# Intercombination rate of a two-electron ion from singlet–triplet mixing

## 1. Premises and conventions

I consider two electrons bound to a nucleus of charge $Z$, and the spontaneous one-photon decay from $1s2p\,{}^3P_1$ to the ground state $1s^2\,{}^1S_0$. I use Gaussian atomic units, $\hbar=m_e=e=1$, so that $c=1/\alpha$. Lengths are in Bohr radii $a_0$, energies in hartrees $E_h$, and angular frequencies and rates in $E_h/\hbar$. Spherical harmonics and Clebsch–Gordan coefficients have Condon–Shortley phases, and I couple $\mathbf L$ and $\mathbf S$ in that order.

**P1, the Hamiltonian.** The nucleus is a point charge of infinite mass without a magnetic moment. I take $H=H_0+H_C+H_{\rm so}+H_{\rm sc}$, with

$$H_0=\sum_{i=1}^{2}\left(\frac{p_i^2}{2}-\frac{Z}{r_i}\right),\qquad H_C=\frac1{r_{12}},$$

$$H_{\rm so}=\sum_{i=1}^{2}\frac{\alpha^2Z}{2r_i^3}\,\mathbf l_i\cdot\mathbf s_i,\qquad H_{\rm sc}=\sum_{i=1}^{2}\left(-\frac{\alpha^2p_i^4}{8}+\frac{\pi\alpha^2Z}{2}\,\delta^3(\mathbf r_i)\right).$$

Here $H_{\rm so}$ is the spin–orbit coupling in the nuclear field, and $H_{\rm sc}$ holds the spin-independent mass-velocity and Darwin terms. The Breit interaction, the two-electron spin–orbit terms and the radiative level shifts are not part of this model.

**P2, the perturbation scheme.** The substitution $\mathbf r_i=\boldsymbol\rho_i/Z$ gives

$$H=Z^2\left[h_0+\frac1Z\,h_C+(\alpha Z)^2\,(h_{\rm so}+h_{\rm sc})\right],$$

where the operators $h$ contain neither $Z$ nor $\alpha$. I treat $1/Z$ and $(\alpha Z)^2$ as small parameters and assume nothing about their ratio $\alpha^2Z^3$. I therefore diagonalise all three perturbations together within each degenerate level of $H_0$. In the rates I use the resulting first-order energies and zeroth-order states, so the states contain no admixture from other levels of $H_0$.

**P3, the coupling to radiation.** The field starts in its vacuum state and couples to the electrons through the electric dipole interaction

$$H_{\rm int}=\mathbf D\cdot\mathbf E(0),\qquad \mathbf D=\mathbf r_1+\mathbf r_2,$$

the dipole moment being $-\mathbf D$. By the scaling in P2 the photon wave number is of order $\alpha Z^2$ and the size of the ion is of order $1/Z$. The dipole condition $kr\ll1$ is thus the condition $\alpha Z\ll1$ already assumed. I compute rates with Fermi's golden rule, to lowest order in $H_{\rm int}$.

## 2. Emission rate from the quantised field

In a periodic box of volume $\mathcal V$, with real transverse polarisation vectors $\boldsymbol\epsilon_{\mathbf k\lambda}$ and $\omega=k/\alpha$, the electric field at the nucleus is

$$\mathbf E(0)=i\sum_{\mathbf k\lambda}\sqrt{\frac{2\pi\omega}{\mathcal V}}\;\boldsymbol\epsilon_{\mathbf k\lambda}\left(a_{\mathbf k\lambda}-a^\dagger_{\mathbf k\lambda}\right).$$

The creation operator connects an excited state $|i\rangle$ without photons to the ground state $|g\rangle$ with one photon. The squared matrix element is $(2\pi\omega/\mathcal V)\,|\boldsymbol\epsilon\cdot\mathbf D_{gi}|^2$, where $\mathbf D_{gi}=\langle g|\mathbf D|i\rangle$. For each polarisation, the number of modes per unit frequency in the solid angle $d\Omega$ is $\mathcal V\alpha^3\omega^2\,d\Omega/(2\pi)^3$. The golden rule multiplies the product of these two factors by $2\pi$ and fixes $\omega=E_i-E_g$:

$$dA=\frac{\alpha^3\omega^3}{2\pi}\sum_\lambda|\boldsymbol\epsilon_{\mathbf k\lambda}\cdot\mathbf D_{gi}|^2\,d\Omega .$$

The two polarisation vectors and $\hat{\mathbf k}$ form an orthonormal basis, so the sum equals $|\mathbf D_{gi}|^2-|\hat{\mathbf k}\cdot\mathbf D_{gi}|^2$. The angular average of $\hat k_a\hat k_b$ is $\delta_{ab}/3$, so the integral of this sum over directions is $(8\pi/3)|\mathbf D_{gi}|^2$. I obtain

$$A=\frac43\,\alpha^3\omega^3\,|\mathbf D_{gi}|^2. \tag{1}$$

The ground state has $J=0$, and rotational invariance makes this rate the same for each magnetic sublevel of the upper state. I choose $M=1$ throughout.

The operator $\mathbf D$ does not act on spin, and the ground state is a singlet. Singlet and triplet spin functions are orthogonal, so Eq. (1) vanishes for a pure triplet. Under P3 the intercombination rate is therefore fixed by the singlet component of the upper state.

## 3. Orbitals and radial integrals

The one-electron orbitals of $H_0$ that I need are $\phi_s=R_sY_{00}$ for $1s$ and $\phi_m=R_pY_{1m}$ for $2p$, with

$$R_s=2Z^{3/2}e^{-Zr},\qquad R_p=\frac{Z^{5/2}}{2\sqrt6}\,r\,e^{-Zr/2},$$

and energies $\varepsilon_s=-Z^2/2$ and $\varepsilon_p=-Z^2/8$. I evaluate the radial integrals with $\int_0^\infty\rho^ne^{-b\rho}d\rho=n!/b^{n+1}$, where $\rho=Zr$. The moments are

$$\langle r^{-1}\rangle_s=Z,\quad\langle r^{-2}\rangle_s=2Z^2,\quad\langle r^{-1}\rangle_p=\frac Z4,\quad\langle r^{-2}\rangle_p=\frac{Z^2}{12},\quad\langle r^{-3}\rangle_p=\frac{Z^3}{24}.$$

**Direct Coulomb integrals.** The $1s$ density is spherical, so Gauss's law gives the potential energy of a second electron in its field:

$$U(r)=\frac1r\int_0^rR_s^2\,r'^2\,dr'+\int_r^\infty R_s^2\,r'\,dr'=\frac{1-(1+Zr)e^{-2Zr}}{r}.$$

Averaging $U$ over the $1s$ and $2p$ densities, I find

$$F_{ss}=Z-4Z\int_0^\infty\rho(1+\rho)e^{-4\rho}\,d\rho=\frac58Z,$$

$$F_{sp}=\frac Z4-\frac Z{24}\int_0^\infty\rho^3(1+\rho)e^{-3\rho}\,d\rho=\frac{59}{243}Z.$$

**Exchange integral.** I define $K$ by

$$K\,\delta_{mm'}=\iint\phi_m^*(\mathbf r_1)\phi_s(\mathbf r_2)\,\frac1{r_{12}}\,\phi_s(\mathbf r_1)\phi_{m'}(\mathbf r_2)\,d^3r_1\,d^3r_2$$

and insert the multipole expansion

$$\frac1{r_{12}}=\sum_{\ell q}\frac{4\pi}{2\ell+1}\,\frac{r_<^\ell}{r_>^{\ell+1}}\,Y_{\ell q}(\hat{\mathbf r}_1)Y^*_{\ell q}(\hat{\mathbf r}_2),$$

where $r_<$ and $r_>$ are the smaller and larger of the two radii. Orthonormality of the spherical harmonics selects $\ell=1$ and $q=m=m'$. The two factors $Y_{00}$ cancel the $4\pi$, leaving the angular factor $1/3$.

The radial integrand contains $R_sR_p=Z^4re^{-3Zr/2}/\sqrt6$ once for each electron and is symmetric in the two radii. I integrate over the region in which the second radius is the larger and double the result:

$$K=\frac Z9\int_0^\infty d\rho\,\rho^4e^{-3\rho/2}\int_\rho^\infty d\rho'\,\rho'e^{-3\rho'/2}.$$

The inner integral is $(2\rho/3+4/9)e^{-3\rho/2}$, so

$$K=\frac Z9\int_0^\infty\rho^4\left(\frac{2\rho}3+\frac49\right)e^{-3\rho}\,d\rho=\frac{112}{6561}Z. \tag{2}$$

**Spin–orbit constant.** The $1s$ orbital has $l=0$ and no spin–orbit energy. For $2p$ the radial factor of $H_{\rm so}$ averages to

$$\zeta=\frac{\alpha^2Z}{2}\langle r^{-3}\rangle_p=\frac{\alpha^2Z^4}{48}. \tag{3}$$

**Spin-independent shifts.** I take $\langle p^4\rangle$ as the squared norm of $p^2\phi$. The Schrödinger equation gives $p^2\phi=2(\varepsilon+Z/r)\phi$, so the mass-velocity shift is $-\tfrac12\alpha^2\langle(\varepsilon+Z/r)^2\rangle$. The Darwin term contributes $\alpha^2Z^4/2$ for $1s$, where $|\phi_s(0)|^2=Z^3/\pi$, and vanishes for $2p$, where $\phi_m(0)=0$. With the moments above, the shifts from $H_{\rm sc}$ are

$$\eta_s=\alpha^2Z^4\left[-\frac12\left(\frac14-1+2\right)+\frac12\right]=-\frac{\alpha^2Z^4}{8},$$

$$\eta_p=-\frac{\alpha^2Z^4}{2}\left(\frac1{64}-\frac1{16}+\frac1{12}\right)=-\frac{7\alpha^2Z^4}{384}.$$

The ground state is $|g\rangle=\phi_s(1)\phi_s(2)\chi_0$, with the singlet spin function $\chi_0=(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$. It is nondegenerate, and its first-order energy is

$$E_g=-Z^2+F_{ss}+2\eta_s .$$

## 4. The Hamiltonian in the $J=1$ block

The level of $H_0$ at $-5Z^2/8$ contains the configurations $1s2s$ and $1s2p$. They have opposite parity and $H$ conserves parity, so I can treat $1s2p$ by itself. Its twelve states are the Slater determinants

$$|m;\sigma\sigma'\rangle=\frac1{\sqrt2}\Big[(\phi_m\sigma)(1)\,(\phi_s\sigma')(2)-(\phi_s\sigma')(1)\,(\phi_m\sigma)(2)\Big],$$

in which the first spin label belongs to the $2p$ orbital and the second to the $1s$ orbital.

Between two such determinants, the direct part of $H_C$ leaves all labels unchanged and gives $F_{sp}$. The exchange part comes with a minus sign, keeps $m$, and requires the two spin labels to be interchanged. It is therefore $-KP$, where $P$ swaps $\sigma$ and $\sigma'$ and equals $+1$ on triplets and $-1$ on singlets. The one-electron operator $H_{\rm so}$ acts on the labels $m$ and $\sigma$ as $\zeta W$, with

$$W=\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12\left(l_+s_-+l_-s_+\right).$$

Within the configuration the Hamiltonian is thus

$$H_{\rm eff}=E_c-KP+\zeta W,\qquad E_c=-\frac58Z^2+F_{sp}+\eta_s+\eta_p. \tag{4}$$

Coupling $L=1$ to $S=0$ and $S=1$ gives the levels ${}^1P_1$, ${}^3P_0$, ${}^3P_1$ and ${}^3P_2$. Since $H_{\rm eff}$ commutes with the total angular momentum, it connects states of equal $J$ and $M$. The levels ${}^3P_0$ and ${}^3P_2$ have no singlet partner and remain pure triplets. The two levels with $J=1$ form a two-dimensional block for each $M$.

Three determinants have $M=1$:

$$|a\rangle=|0;\uparrow\uparrow\rangle,\qquad|b\rangle=|1;\uparrow\downarrow\rangle,\qquad|c\rangle=|1;\downarrow\uparrow\rangle .$$

The singlet is odd under $P$. The triplet with $J=1$ combines $(m,M_S)=(1,0)$ and $(0,1)$ with the Clebsch–Gordan coefficients $1/\sqrt2$ and $-1/\sqrt2$. I write $|S\rangle$ for the pure ${}^1P_1$ state and $|T\rangle$ for the pure ${}^3P_1$ state:

$$|S\rangle=\frac{|b\rangle-|c\rangle}{\sqrt2},\qquad|T\rangle=\frac{|b\rangle+|c\rangle}{2}-\frac{|a\rangle}{\sqrt2}.$$

For $l=1$ the nonzero matrix elements of $l_\pm$ equal $\sqrt2$, and for spin $1/2$ those of $s_\pm$ equal 1. This gives

$$W|a\rangle=\frac{|c\rangle}{\sqrt2},\qquad W|b\rangle=\frac{|b\rangle}2,\qquad W|c\rangle=-\frac{|c\rangle}2+\frac{|a\rangle}{\sqrt2}.$$

Applying these to the two combinations, I find

$$W|S\rangle=\frac1{\sqrt2}\left(\frac{|b\rangle+|c\rangle}2-\frac{|a\rangle}{\sqrt2}\right)=\frac{|T\rangle}{\sqrt2},$$

$$W|T\rangle=\frac{|b\rangle}4-\frac{3|c\rangle}4+\frac{|a\rangle}{2\sqrt2}=\frac{|S\rangle}{\sqrt2}-\frac{|T\rangle}2. \tag{5}$$

In the ordered basis $(S,T)$, Eq. (4) becomes

$$H_{\rm eff}=E_c+\begin{pmatrix}K&V\\V&-K-\zeta/2\end{pmatrix},\qquad V=\langle S|H_{\rm so}|T\rangle=\frac{\zeta}{\sqrt2}. \tag{6}$$

## 5. Mixing angle and transition frequencies

I remove half the trace from the matrix in Eq. (6). The remainder has diagonal elements $\pm(K+\zeta/4)$ and off-diagonal element $V$. I define a splitting $\Delta>0$ and an angle $\theta$ by

$$K+\frac\zeta4=\frac\Delta2\cos2\theta,\qquad V=\frac\Delta2\sin2\theta. \tag{7}$$

Both left sides are positive, so I can choose $0<\theta<\pi/4$. Squaring and adding gives

$$\Delta=\sqrt{4K^2+2\zeta K+\tfrac94\zeta^2},$$

and the block takes the form

$$H_{\rm eff}=E_c-\frac\zeta4+\frac\Delta2\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix}.$$

By the angle-difference formulas, the last matrix leaves $(\cos\theta,\sin\theta)$ unchanged and reverses the sign of $(-\sin\theta,\cos\theta)$. The eigenstates and their energies are therefore

$$|\Psi_1\rangle=\cos\theta\,|S\rangle+\sin\theta\,|T\rangle,\qquad E_1=E_c-\frac\zeta4+\frac\Delta2,$$

$$|\Psi_3\rangle=-\sin\theta\,|S\rangle+\cos\theta\,|T\rangle,\qquad E_3=E_c-\frac\zeta4-\frac\Delta2. \tag{8}$$

Because $\theta<\pi/4$, the upper state is mainly singlet and the lower state mainly triplet. From here on the level names ${}^1P_1$ and ${}^3P_1$ refer to $\Psi_1$ and $\Psi_3$.

Since $\Delta=E_1-E_3$, the second relation in Eq. (7) reads

$$\sin\theta\cos\theta=\frac{\langle S|H_{\rm so}|T\rangle}{E_1-E_3}. \tag{9}$$

For small $\theta$ the left side reduces to $\theta$. Reversing the phase of $|T\rangle$ would reverse the signs of $V$ and $\theta$ and leave $\sin^2\theta$ unchanged.

The angle depends on a single ratio, which Eqs. (2) and (3) fix:

$$x=\frac\zeta K=\frac{2187}{1792}\,\alpha^2Z^3. \tag{10}$$

With $Q=\sqrt{16+8x+9x^2}$ the splitting is $\Delta=KQ/2$, and Eq. (7) gives $\cos2\theta=(4+x)/Q$. Using $Q^2-(4+x)^2=8x^2$, I obtain

$$\tan2\theta=\frac{2\sqrt2\,x}{4+x},\qquad\sin^2\theta=\frac12\left(1-\frac{4+x}Q\right)=\frac{4x^2}{Q\,(Q+4+x)}. \tag{11}$$

Subtracting $E_g$ from the energies in Eq. (8) gives the two photon frequencies, with the upper sign for $\omega_1$:

$$\omega_{1,3}=\omega_c-\frac\zeta4\pm\frac\Delta2,\qquad\omega_c=E_c-E_g=\frac38Z^2-\frac{743}{1944}Z+\frac{41}{384}\alpha^2Z^4. \tag{12}$$

## 6. The two decay rates

Writing out the determinants in $|S\rangle$ separates space and spin:

$$|S\rangle=\frac{\phi_1(1)\phi_s(2)+\phi_s(1)\phi_1(2)}{\sqrt2}\,\chi_0 .$$

In $\langle g|\mathbf r_1|S\rangle$ the second term drops out, because $\phi_s$ and $\phi_1$ are orthogonal in the coordinate of the second electron. The first term gives $\langle\phi_s|\mathbf r|\phi_1\rangle/\sqrt2$. By symmetry $\mathbf r_2$ contributes the same amount, so

$$\langle g|\mathbf D|S\rangle=\sqrt2\,\langle\phi_s|\mathbf r|\phi_1\rangle .$$

The one-electron element is the product of a radial and an angular integral:

$$\int_0^\infty R_sR_p\,r^3\,dr=\frac1{\sqrt6\,Z}\,\frac{4!}{(3/2)^5}=\frac{128\sqrt6}{243\,Z},\qquad\int Y_{00}\,\hat{\mathbf r}\,Y_{11}\,d\Omega=-\frac{\hat{\mathbf x}+i\hat{\mathbf y}}{\sqrt6}.$$

The angular vector has squared norm $1/3$. The squared singlet dipole element is then

$$D_S^2\equiv|\langle g|\mathbf D|S\rangle|^2=\frac23\left(\frac{128\sqrt6}{243\,Z}\right)^2=\left(\frac{256}{243\,Z}\right)^2. \tag{13}$$

Since $\langle g|\mathbf D|T\rangle=0$, Eq. (8) shows that the dipole elements of $\Psi_1$ and $\Psi_3$ are the singlet element multiplied by $\cos\theta$ and $-\sin\theta$. I write $A_1$ and $A_3$ for their partial decay rates to the ground state. Equation (1) gives

$$A_1=\frac43\alpha^3\omega_1^3D_S^2\cos^2\theta,\qquad A_3=\frac43\alpha^3\omega_3^3D_S^2\sin^2\theta. \tag{14}$$

The sum $A_1/\omega_1^3+A_3/\omega_3^3$ is independent of $\theta$: the mixing shares a fixed dipole strength between the two lines. In the quotient of the rates $D_S^2$ cancels, and I have the result

$$\boxed{A({}^3P_1\to{}^1S_0)=\left(\frac{\omega_3}{\omega_1}\right)^3\tan^2\theta\;A({}^1P_1\to{}^1S_0)} \tag{15}$$

It holds under P1–P3 for any value of $x$, with $\theta$ from Eq. (11) and the frequencies from Eq. (12).

## 7. Dependence on the nuclear charge

The expression for $\Delta$ implies $\Delta/2\le K+3\zeta/4$, as squaring both sides shows. All terms of Eq. (12) beyond $\omega_0=3Z^2/8$ are therefore of relative order $1/Z$ or $(\alpha Z)^2$. To leading order in these parameters I replace both frequencies by $\omega_0$ and keep the full dependence on $x$. Equations (13) and (14) then give

$$A_3^{(0)}=\frac{2^9}{3^8}\,\alpha^3Z^4\sin^2\theta,\qquad A_1^{(0)}=\frac{2^9}{3^8}\,\alpha^3Z^4\cos^2\theta. \tag{16}$$

In the two limits below I regard $\alpha$ and $Z$ as independent parameters.

**LS limit, $1\ll Z\ll\alpha^{-2/3}$.** Here $x\ll1$ and $Q\to4$. Equation (11) gives

$$\theta\simeq\frac{x}{2\sqrt2}=\frac12\frac{V}{K}\propto\alpha^2Z^3,$$

a spin–orbit element proportional to $\alpha^2Z^4$ divided by an exchange splitting proportional to $Z$. I insert $\sin^2\theta\simeq x^2/8$ and Eq. (10) into Eq. (16):

$$A_3^{(0)}\simeq A_{LS}=\left(\frac{27}{224}\right)^2\alpha^7Z^{10}. \tag{17}$$

Four powers of $Z$ come from the allowed rate and six from the squared mixing angle.

**jj limit, $\alpha^{-2/3}\ll Z\ll\alpha^{-1}$.** Here $x\gg1$ and $Q\simeq3x$, so $\cos2\theta\to1/3$. It follows that $\sin^2\theta\to1/3$ and $\tan^2\theta\to1/2$, and the states become

$$|\Psi_3\rangle\to\frac{-|S\rangle+\sqrt2\,|T\rangle}{\sqrt3},\qquad|\Psi_1\rangle\to\frac{\sqrt2\,|S\rangle+|T\rangle}{\sqrt3}.$$

By Eq. (5) these are eigenstates of $W$ with eigenvalues $-1$ and $1/2$. For the $2p$ electron $W=\tfrac12[j(j+1)-2-\tfrac34]$, so the eigenvalues correspond to $j=1/2$ and $j=3/2$. The level ${}^3P_1$ thus turns into $(1s_{1/2}2p_{1/2})_1$, and ${}^1P_1$ into $(1s_{1/2}2p_{3/2})_1$. The rates obey

$$A_3^{(0)}\to\frac{2^9}{3^9}\,\alpha^3Z^4,\qquad\frac{A_3^{(0)}}{A_1^{(0)}}\to\frac12. \tag{18}$$

**Between the limits.** Differentiating Eq. (11), with $dQ/dx=(4+9x)/Q$, I find

$$\frac{d\sin^2\theta}{dx}=\frac{(4+x)(4+9x)-Q^2}{2Q^3}=\frac{16x}{Q^3}>0 .$$

The singlet weight of $\Psi_3$ therefore rises monotonically towards $1/3$. Since also $\omega_3<\omega_1$, the ratio $A_3/A_1$ in Eq. (15) stays below $1/2$ for all finite $x$.

Because $x\propto Z^3$, the local exponent of the leading-order rate is

$$n=\frac{d\ln A_3^{(0)}}{d\ln Z}=4+\frac{3x}{\sin^2\theta}\,\frac{16x}{Q^3}=4+\frac{12\,(Q+4+x)}{Q^2}=4+\frac{24\cos^2\theta}{Q}. \tag{19}$$

As $x$ grows, $Q$ increases and $\cos^2\theta$ decreases. The exponent thus falls monotonically from 10 at $x=0$ to 4 as $x\to\infty$. By Eq. (10), the point $x=1$, where the spin–orbit constant equals the exchange integral, lies at $Z$ = 24.9.

Compared with the two power laws of Eqs. (17) and (18), plotted against $Z$ at the physical value of $\alpha$, the leading-order rate $A_3^{(0)}$ follows the $Z^{10}$ line at small $Z$ and bends over towards the $Z^4$ line around $x=1$. The rate $A_3$ of Eq. (14), which keeps the frequencies of Eq. (12), lies below $A_3^{(0)}$ at small $Z$, where the electron repulsion lowers the photon energy. At the largest charges shown $\alpha Z$ is no longer small, and the curves indicate only the trend of the model.

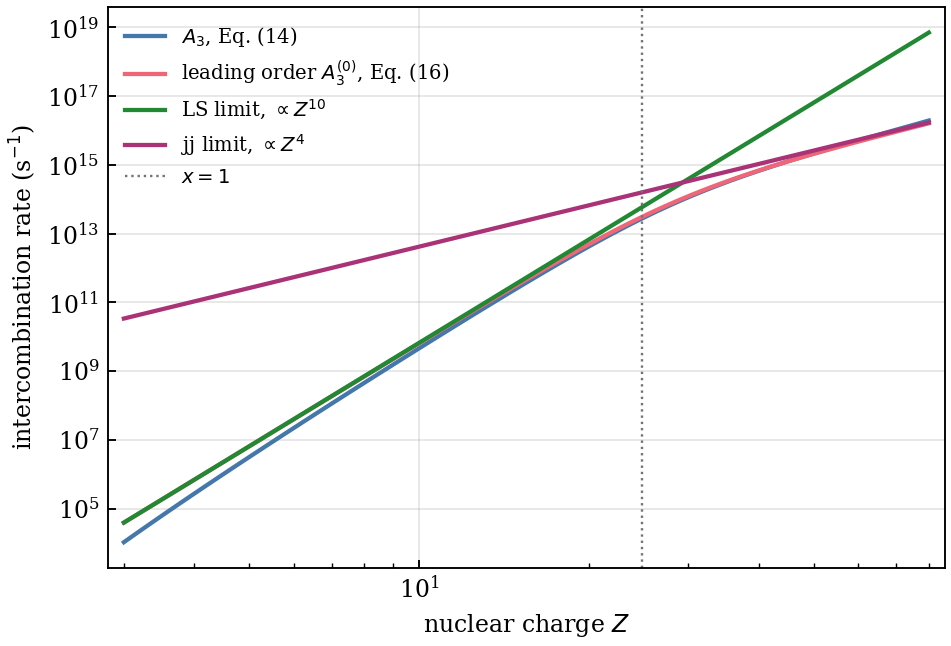

## 8. Numerical illustration: Li⁺ $1s2p\,{}^3P_1$

I apply P1–P3 with $Z$ = 3. The expansion parameters are $1/Z=1/3$ and $(\alpha Z)^2$ = 4.79 × 10⁻⁴. All the following numbers are those of this model of Li⁺, with unscreened hydrogenic orbitals and spin–orbit coupling to the nuclear field.

| Quantity | Equation | Model value |
|---|---|---|
| Exchange integral $K$ | (2) | 1.39 eV |
| Spin–orbit constant $\zeta$ | (3) | 2.45 meV |
| Coupling $V$ | (6) | 1.73 meV |
| Splitting $E_1-E_3$ | (8) | 2.79 eV |
| Ratio $x$ | (10) | 0.00175 |
| Mixing angle $\theta$ | (11) | 6.20 × 10⁻⁴ rad |
| Photon energy $\hbar\omega_1$ | (12) | 62.0 eV |
| Photon energy $\hbar\omega_3$ | (12) | 59.3 eV |
| Squared dipole element $D_S^2$ | (13) | 0.123 $a_0^2$ |

The ratio $x$ is small, and the small-angle form of Eq. (9), $V/(E_1-E_3)$ = 6.20 × 10⁻⁴, reproduces $\theta$. Multiplying Eq. (14) by $E_h/\hbar$, I find the allowed rate $A_1$ = 3.13 × 10¹⁰ s⁻¹. The two factors in Eq. (15) are $(\omega_3/\omega_1)^3$ = 0.871 and $\tan^2\theta$ = 3.85 × 10⁻⁷, so that $A_3/A_1$ = 3.35 × 10⁻⁷.

The power law (17) gives $A_{LS}$ = 3.91 × 10⁴ s⁻¹. Dividing Eq. (14) by Eq. (17) separates the effects of the two replacements that led to that law:

$$\frac{A_3}{A_{LS}}=\left(\frac{\omega_3}{\omega_0}\right)^3\frac{8\sin^2\theta}{x^2}.$$

The angle factor is 0.9991 and the frequency factor is 0.269. At this nuclear charge the departure from the $Z^{10}$ law thus comes mainly from the lowering of the photon energy by the electron repulsion.

With the frequencies of Eq. (12), Eq. (15) gives the model's partial rate for Li⁺ $1s2p\,{}^3P_1\to1s^2\,{}^1S_0$:

**$A_3$ = 1.05 × 10⁴ s⁻¹.**